# Rotations from two reflections or two half turns, and Hamilton's triangle

A rotation can be split into two reflections, and a reflection applied twice cancels. These two facts let us multiply rotations about different axes by arranging for neighbouring reflections to cancel. We derive the splitting for vectors and for spin-1/2 states, apply it to a spherical triangle, and evaluate the results for a model of the process gas NH₃.

## 1. Premises and conventions

Space is three-dimensional and Euclidean, with a right-handed orthonormal basis. Every plane and every axis passes through the origin. Operations are active: they move the object and leave the basis fixed. They act on column vectors, so in a product **the right-hand factor acts first**. Angles are in radians unless degrees are stated. A positive angle is counterclockwise as seen from the tip of the axis vector, looking toward the origin. The $3\times3$ and $2\times2$ unit matrices are $I_3$ and $I_2$.

**Rotation.** Let $n$ be a unit vector. A vector $v$ has a part $(n\cdot v)n$ along $n$ and a part $v_\perp=v-(n\cdot v)n$ across it. The rotation by $\theta$ about $n$ keeps the first part and turns the second toward $n\times v$, which is perpendicular to $v_\perp$ and has the same length:

$$R(n,\theta)\,v=(n\cdot v)\,n+\cos\theta\;v_\perp+\sin\theta\;n\times v. \tag{1}$$

The group SO(3) consists of the real orthogonal $3\times3$ matrices of determinant $+1$. By Euler's rotation theorem, each of them has the form (1).

**Reflection.** The reflection in the plane with unit normal $a$ reverses the part of $v$ along $a$ and keeps the rest:

$$M(a)\,v=v-2(a\cdot v)\,a,\qquad M(a)=I_3-2aa^{\mathsf T}. \tag{2}$$

Its eigenvalues are $-1,1,1$, so $\det M(a)=-1$ and $M(a)^2=I_3$. Since $a$ appears twice in (2), $M(-a)=M(a)$: either normal describes the same mirror.

**Half turn.** A half turn is a rotation by $\pi$. Setting $\theta=\pi$ and $n=a$ in (1) gives

$$T(a)\,v=2(a\cdot v)\,a-v,\qquad T(a)=-M(a). \tag{3}$$

## 2. Two reflections make a rotation

Take two mirrors with unit normals $a$ and $b$. Let $n$ be a unit vector perpendicular to both normals, so that it lies along a line common to the two planes. The vectors

$$e_1=a,\qquad e_2=n\times a,\qquad e_3=n$$

form a right-handed orthonormal basis. Because $b$ is perpendicular to $n$, there is an angle $\phi$ with

$$b=\cos\phi\;e_1+\sin\phi\;e_2.$$

Taking the dot and cross products with $a$ shows that this is equivalent to

$$a\cdot b=\cos\phi,\qquad a\times b=\sin\phi\;n. \tag{4}$$

By (1), $R(n,\phi)$ carries $a$ into $b$, and hence the first plane into the second. Thus $\phi$ is the dihedral angle, measured about $n$ from the first mirror to the second.

Now write (2) in this basis. For the first mirror, $M(a)=\mathrm{diag}(-1,1,1)$. For the second, insert $b=(\cos\phi,\sin\phi,0)$ and use $1-2\cos^2\phi=-\cos2\phi$, $1-2\sin^2\phi=\cos2\phi$ and $2\sin\phi\cos\phi=\sin2\phi$:

$$M(b)=\begin{pmatrix}-\cos2\phi&-\sin2\phi&0\\-\sin2\phi&\cos2\phi&0\\0&0&1\end{pmatrix}.$$

Multiplying on the right by $M(a)$ reverses the sign of the first column:

$$M(b)M(a)=\begin{pmatrix}\cos2\phi&-\sin2\phi&0\\\sin2\phi&\cos2\phi&0\\0&0&1\end{pmatrix}.$$

The columns are the images of $e_1,e_2,e_3$ under (1) with $\theta=2\phi$. Two linear maps that agree on a basis are equal, so

$$\boxed{M(b)M(a)=R(n,2\phi).} \tag{5}$$

**Reflections in two planes at dihedral angle $\phi$ compose to a rotation by $2\phi$ about their common line.** Three consequences follow.

- **Order sets the sense.** Exchanging the mirrors replaces $\phi$ by $-\phi$, so $M(a)M(b)=R(n,-2\phi)$. The two orders agree for coincident or perpendicular planes, where $\sin2\phi=0$, and differ otherwise.
- **The choice of normal drops out.** Replacing $b$ by $-b$ adds $\pi$ to $\phi$ and $2\pi$ to the rotation angle, which leaves (1) unchanged.
- **Every rotation can be split, and one mirror can be chosen freely.** Given $R(n,\theta)$, pick any unit vector $a$ perpendicular to $n$ and set $b=R(n,\theta/2)\,a$. Then (5) reproduces the rotation.

## 3. Two half turns make the same rotation

Read $a$ and $b$ now as two axes at angle $\phi$, with $n$ as their common normal. By (3), each half turn is minus a reflection, and the two signs cancel in the product:

$$\boxed{T(b)T(a)=M(b)M(a)=R(n,2\phi).} \tag{6}$$

**Half turns about two axes at angle $\phi$ compose to a rotation by $2\phi$ about their common normal.** Each half turn reverses $n$, and the pair restores it.

## 4. The same construction in SU(2)

### Vectors as matrices

The group SU(2) consists of the unitary $2\times2$ matrices of determinant 1. To connect it with vectors, introduce the Pauli matrices

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

and assign to each real vector $v$ the traceless Hermitian matrix

$$S(v)=v_x\sigma_x+v_y\sigma_y+v_z\sigma_z.$$

Direct multiplication shows that each Pauli matrix squares to $I_2$ and that $\sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z$, with its cyclic permutations. In a product $S(u)S(v)$ the terms with equal indexes therefore give the dot product, and the others give the cross product:

$$S(u)S(v)=(u\cdot v)\,I_2+i\,S(u\times v). \tag{7}$$

In particular, $S(a)^2=I_2$ for a unit vector $a$.

We take as a premise that a spin-1/2 state is a two-component column, a spinor, which a rotation multiplies by

$$U(n,\theta)=e^{-i\theta S(n)/2}=\cos\frac\theta2\;I_2-i\sin\frac\theta2\;S(n). \tag{8}$$

The second form follows by summing the even and odd terms of the exponential series separately, using $S(n)^2=I_2$. Every SU(2) matrix has this form: its entries can be written as $q_0I_2-iS(q)$ with real $q_0$ and $q$, and unit determinant means $q_0^2+|q|^2=1$. The half angle in (8) gives

$$U(n,\theta+2\pi)=-U(n,\theta). \tag{9}$$

### Splitting a spinor rotation

Apply (7) to the unit vectors of (4). Since $b\times a=-\sin\phi\;n$,

$$S(b)S(a)=\cos\phi\;I_2-i\sin\phi\;S(n)=U(n,2\phi). \tag{10}$$

This is the spinor form of (5). Here the choice of normal matters: $S$ is linear, so replacing $b$ by $-b$ reverses the sign of the product, in agreement with (9).

To see that $U$ and $R$ describe the same rotation, add (7) to its copy with the factors exchanged. The cross products cancel, leaving $S(a)S(v)+S(v)S(a)=2(a\cdot v)I_2$. Multiply on the right by $S(a)$ and compare with (3):

$$S(a)S(v)S(a)=2(a\cdot v)\,S(a)-S(v)=S\big(T(a)v\big).$$

For $U=S(b)S(a)$ the adjoint is $U^\dagger=S(a)S(b)$. Using the last identity twice, and then (6), gives

$$U(n,2\phi)\,S(v)\,U(n,2\phi)^\dagger=S\big(R(n,2\phi)\,v\big). \tag{11}$$

Each SU(2) matrix thus determines a rotation, and products of matrices determine the products of their rotations. Both $U$ and $-U$ give the same rotation in (11). If $U'$ gives it too, then $U^\dagger U'$ commutes with all three Pauli matrices and is a multiple of $I_2$. Its determinant is 1, so $U'=\pm U$. Each rotation therefore corresponds to two SU(2) matrices, and a sequence of rotations that returns every vector to its start multiplies spinors by $+1$ or by $-1$.

### The sign carried by half turns

By (8), the spinor half turn is $U(a,\pi)=-iS(a)$. Two of them bring a factor $(-i)^2=-1$ into (10):

$$U(b,\pi)\,U(a,\pi)=-U(n,2\phi).$$

Reversing the sense of one half turn removes this sign, because $U(a,-\pi)=+iS(a)$.

## 5. Hamilton's triangle

Let $A$, $B$, $C$ be unit vectors with

$$D=A\cdot(B\times C)>0.$$

They mark the vertices of a triangle on the unit sphere, and $D>0$ is our definition of counterclockwise order as seen from outside. The sides are the shorter great-circle arcs between the vertices. Call their lengths $s_A,s_B,s_C$, each named after the opposite vertex, so that $\cos s_C=A\cdot B$ and so on cyclically. Since $D\ne0$, no two vertices are parallel or antiparallel, and each length lies strictly between 0 and $\pi$. The interior angles at $A,B,C$ are $\alpha,\beta,\gamma$.

Each side lies in a plane through the origin. These three planes will be our mirrors, with unit normals

$$p_A=\frac{B\times C}{\sin s_A},\qquad p_B=\frac{C\times A}{\sin s_B},\qquad p_C=\frac{A\times B}{\sin s_C}.$$

**Step 1: describe the angle at a vertex.** The unit tangents at $A$ that point along the sides toward $B$ and $C$ are

$$t_B=\frac{B-\cos s_C\,A}{\sin s_C},\qquad t_C=\frac{C-\cos s_B\,A}{\sin s_B}.$$

The interior angle is the angle between them. Both are perpendicular to $A$, so their cross product lies along $A$. Its component along $A$ is $D/(\sin s_B\sin s_C)$, which is positive. Hence $0<\alpha<\pi$ and

$$t_B\cdot t_C=\cos\alpha,\qquad t_B\times t_C=\sin\alpha\;A.$$

**Step 2: pass from tangents to normals.** Crossing the tangents with $A$ gives $A\times t_B=p_C$ and $A\times t_C=-p_B$. By (1), crossing with $A$ acts on vectors perpendicular to $A$ as the quarter turn $R(A,\pi/2)$. This turn preserves their dot product, and it preserves their cross product because that lies on the axis. Therefore

$$p_C\cdot(-p_B)=\cos\alpha,\qquad p_C\times(-p_B)=\sin\alpha\;A. \tag{12}$$

These are the relations (4) with $a=p_C$, $b=-p_B$, $n=A$ and $\phi=\alpha$. A cyclic relabelling of the vertices leaves $D$ unchanged, so corresponding relations hold at $B$ and $C$.

**Step 3: multiply in SO(3).** Use (5) at each vertex, together with $M(-p)=M(p)$:

$$\begin{aligned}R(A,2\alpha)&=M(p_B)M(p_C),\\R(B,2\beta)&=M(p_C)M(p_A),\\R(C,2\gamma)&=M(p_A)M(p_B).\end{aligned}$$

In the product of these three, taken from left to right as listed, the adjacent pairs $M(p_C)^2$ and $M(p_A)^2$ cancel. What remains is $M(p_B)^2=I_3$:

$$\boxed{R(A,2\alpha)\,R(B,2\beta)\,R(C,2\gamma)=I_3.} \tag{13}$$

**Step 4: multiply in SU(2).** Abbreviate $U_A=U(A,2\alpha)$, $U_B=U(B,2\beta)$ and $U_C=U(C,2\gamma)$. Use (10) at each vertex. The minus sign in (12) now survives, because $S(-p)=-S(p)$:

$$\begin{aligned}U_A&=-S(p_B)S(p_C),\\U_B&=-S(p_C)S(p_A),\\U_C&=-S(p_A)S(p_B).\end{aligned}$$

The matrices cancel in pairs as before, and the three signs leave $(-1)^3$:

$$\boxed{U(A,2\alpha)\,U(B,2\beta)\,U(C,2\gamma)=-I_2.} \tag{14}$$

Equations (13) and (14) are Hamilton's triangle theorem. **Rotations by twice the interior angles of a spherical triangle about its vertices compose to the identity in SO(3) and to $-1$ in SU(2).** Every vector returns to its start, and every spinor changes sign.

The premises were axes fixed in space and meeting at the origin, interior angles, and $D>0$, with the rotation about $C$ acting first. If $D<0$, the order $A,C,B$ is counterclockwise, and the theorem holds with the factors for $B$ and $C$ exchanged.

## 6. Composing two rotations

Multiply (14) on the right by $U_C^{-1}=U(C,-2\gamma)$ and use (9):

$$U_AU_B=U(C,2\pi-2\gamma)=-\cos\gamma\;I_2-i\sin\gamma\;S(C).$$

The triangle thus gives both the axis and the angle of the product of two rotations. Expanding the left side with (7) and (8) gives

$$U_AU_B=\big(\cos\alpha\cos\beta-\sin\alpha\sin\beta\;A\cdot B\big)I_2-iS(Q), \tag{15}$$

where

$$Q=\sin\alpha\cos\beta\;A+\cos\alpha\sin\beta\;B+\sin\alpha\sin\beta\;A\times B. \tag{16}$$

The unit matrix and the three Pauli matrices are linearly independent, so their coefficients can be compared:

$$\cos\gamma=-\cos\alpha\cos\beta+\sin\alpha\sin\beta\cos s_C,\qquad\sin\gamma\;C=Q. \tag{17}$$

The first relation is the spherical law of cosines for angles. The second locates the third vertex.

We can also find what happens when the order is changed. Exchanging the factors in (15) reverses the cross product in (16) and leaves the other terms alone, so

$$U_BU_A=U_AU_B+2i\sin\alpha\sin\beta\;S(A\times B).$$

Multiply on the right by $U_C$ and take half the trace. By (7) and (8), half the trace of $S(A\times B)U_C$ is $-iD\sin\gamma$. With (14), this gives

$$\tfrac12\,\mathrm{tr}\,(U_BU_AU_C)=-1+2D\sin\alpha\sin\beta\sin\gamma. \tag{18}$$

The added term is positive, so the exchanged product differs from $-I_2$.

## 7. Numerical illustration: the mirrors of a model NH₃ molecule

### Geometry

We model NH₃ as a rigid pyramid with the nitrogen atom at the origin and three identical hydrogen atoms. We assume three equal bonds of length $d$ = 0.1 nm and three equal bond angles of $\chi$ = 107 degrees. The shape and both values are assumptions, and the results below belong to this model.

Put the pyramid's axis along the unit vector $e_z$, with the hydrogen atoms on the side of positive $z$. Hydrogen site $k=1,2,3$ lies at $d\,u_k$, where

$$u_k=(\sin\vartheta\cos\psi_k,\ \sin\vartheta\sin\psi_k,\ \cos\vartheta),\qquad\psi_k=\frac{2\pi(k-1)}{3}.$$

The tilt $\vartheta$ of a bond from the axis follows from $\cos\chi=u_1\cdot u_2=1-\tfrac32\sin^2\vartheta$. This gives $\sin\vartheta=(2/\sqrt3)\sin(\chi/2)$, so $\vartheta$ = 68.2 degrees.

### Two mirrors generate the threefold rotation

Mirror $k$, with matrix $M_k$, is the plane containing the axis and bond $k$. For mirrors 1 and 3 choose the normals

$$m_1=(0,1,0),\qquad m_3=\left(-\tfrac{\sqrt3}{2},\tfrac12,0\right).$$

They point along $u_2-u_3$ and $u_2-u_1$, respectively. By (2), a reflection whose normal lies along the difference of two unit vectors exchanges them. Thus $M_1$ exchanges sites 2 and 3, and $M_3$ exchanges sites 1 and 2.

Since $m_1\cdot m_3=\tfrac12$ and $m_1\times m_3=\tfrac{\sqrt3}{2}e_z$, equation (4) gives $\phi=\pi/3$. By (5),

$$M_3M_1=R(e_z,2\pi/3)\equiv C_3.$$

This rotation moves site 1 to 2, site 2 to 3, and site 3 to 1. The six products $I_3$, $C_3$, $C_3^2$, $M_1$, $M_3$ and $M_1M_3M_1=M_2$ realise all six permutations of the sites. The three bonds are linearly independent, so a permutation fixes its linear map. The two mirrors therefore generate the whole symmetry group of the model, called $C_{3v}$.

For spinors, (10) gives

$$S(m_3)S(m_1)=\mathrm{diag}\left(e^{-i\pi/3},e^{i\pi/3}\right).$$

The cube of this matrix is $-I_2$, whereas $C_3^3=I_3$.

### A triangle bounded by the two mirrors

The three mirrors share one line, so a triangle needs another plane. Take the plane of bonds 1 and 2, and choose as vertices the axis, bond 1, and the bisector of bonds 1 and 2:

$$A=e_z,\qquad B=u_1,\qquad C=\frac{u_1+u_2}{2\cos(\chi/2)}.$$

Numerically, $C$ = (0.390, 0.676, 0.625) and $D$ = 0.627, which is positive as required.

Side $AB$ lies in mirror 1, with $p_C=m_1$. Side $CA$ lies in mirror 3, with $p_B=-m_3$. Equation (12) then gives $\alpha=\pi/3$, so the rotation at $A$ is $C_3$. The normal $p_A$ is perpendicular to $u_2-u_1$ and hence to $p_B$, so $\gamma=\pi/2$ and the rotation at $C$ is a half turn. With $s_C=\vartheta$, the first relation in (17) becomes

$$\tan\beta=\frac{1}{\sqrt3\,\cos\vartheta},$$

which gives $\beta$ = 57.2 degrees. The rotation about bond 1 is therefore by 114.4 degrees.

Applying (1) three times to the hydrogen atom at site 3 gives these positions:

| Stage | $x$ (nm) | $y$ (nm) | $z$ (nm) |
|---|---|---|---|
| Start, at site 3 | -0.0464 | -0.0804 | 0.0372 |
| After $R(C,\pi)$ | 0.0081 | 0.0140 | -0.0987 |
| After $R(B,2\beta)$ | -0.0464 | 0.0804 | 0.0372 |
| After $R(A,2\pi/3)$ | -0.0464 | -0.0804 | 0.0372 |

The half turn sends the atom to negative $z$, where the model has no site, so it is not a symmetry of the molecule. The second rotation brings the atom to site 2, and $C_3$ returns it to site 3, as (13) requires.

For spinors, the two terms multiplying $I_2$ in (15) are $\cos\alpha\cos\beta$ = 0.271 and $\sin\alpha\sin\beta\cos\vartheta$ = 0.271, and they cancel. Equation (16) gives $Q$ = (0.390, 0.676, 0.625), which equals $C$. Hence $U_AU_B=-iS(C)$. The half turn is also $U_C=-iS(C)$, so

$$U_AU_BU_C=(-i)^2S(C)^2=-I_2.$$

With $U_A$ and $U_B$ exchanged, (18) gives a half trace of −0.0868. By (8) the half trace is the cosine of half the rotation angle, so that sequence leaves the molecule turned by 190 degrees. In the order of (13) and (14), the same three rotations return every atom to its starting position and multiply a spin-1/2 state by $-1$.

The half trace stays at $-1$ for every shape of the pyramid in Hamilton's order, while in the exchanged order it rises from $-1$ for a narrow pyramid toward $\tfrac12$ for a flat molecule. The figure plots both against the bond angle $\chi$, with $\alpha=\pi/3$ and $\gamma=\pi/2$ held fixed and the vertices $B$ and $C$ and the angle $\beta$ following the bonds. The model's $\chi$ = 107 degrees lies just below the zero of the rising curve, where the exchanged sequence would amount to a half turn.

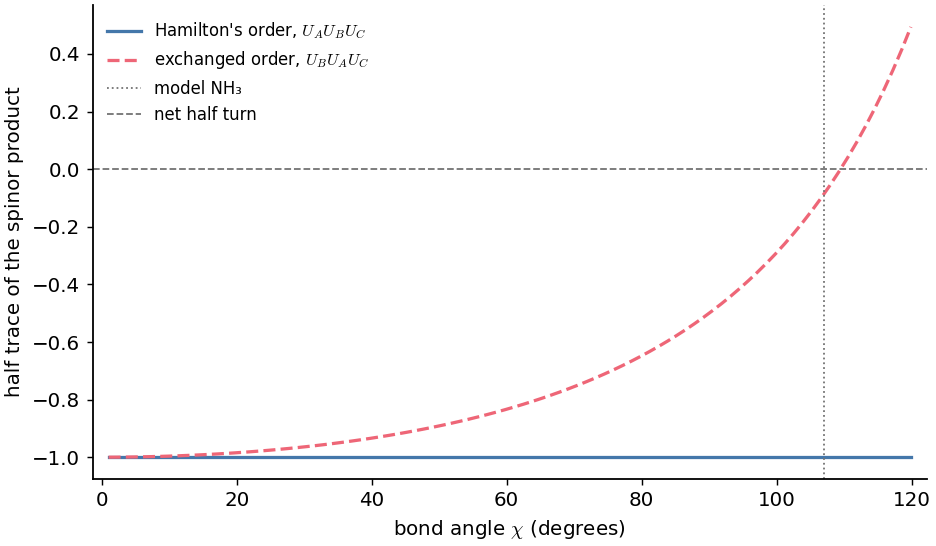

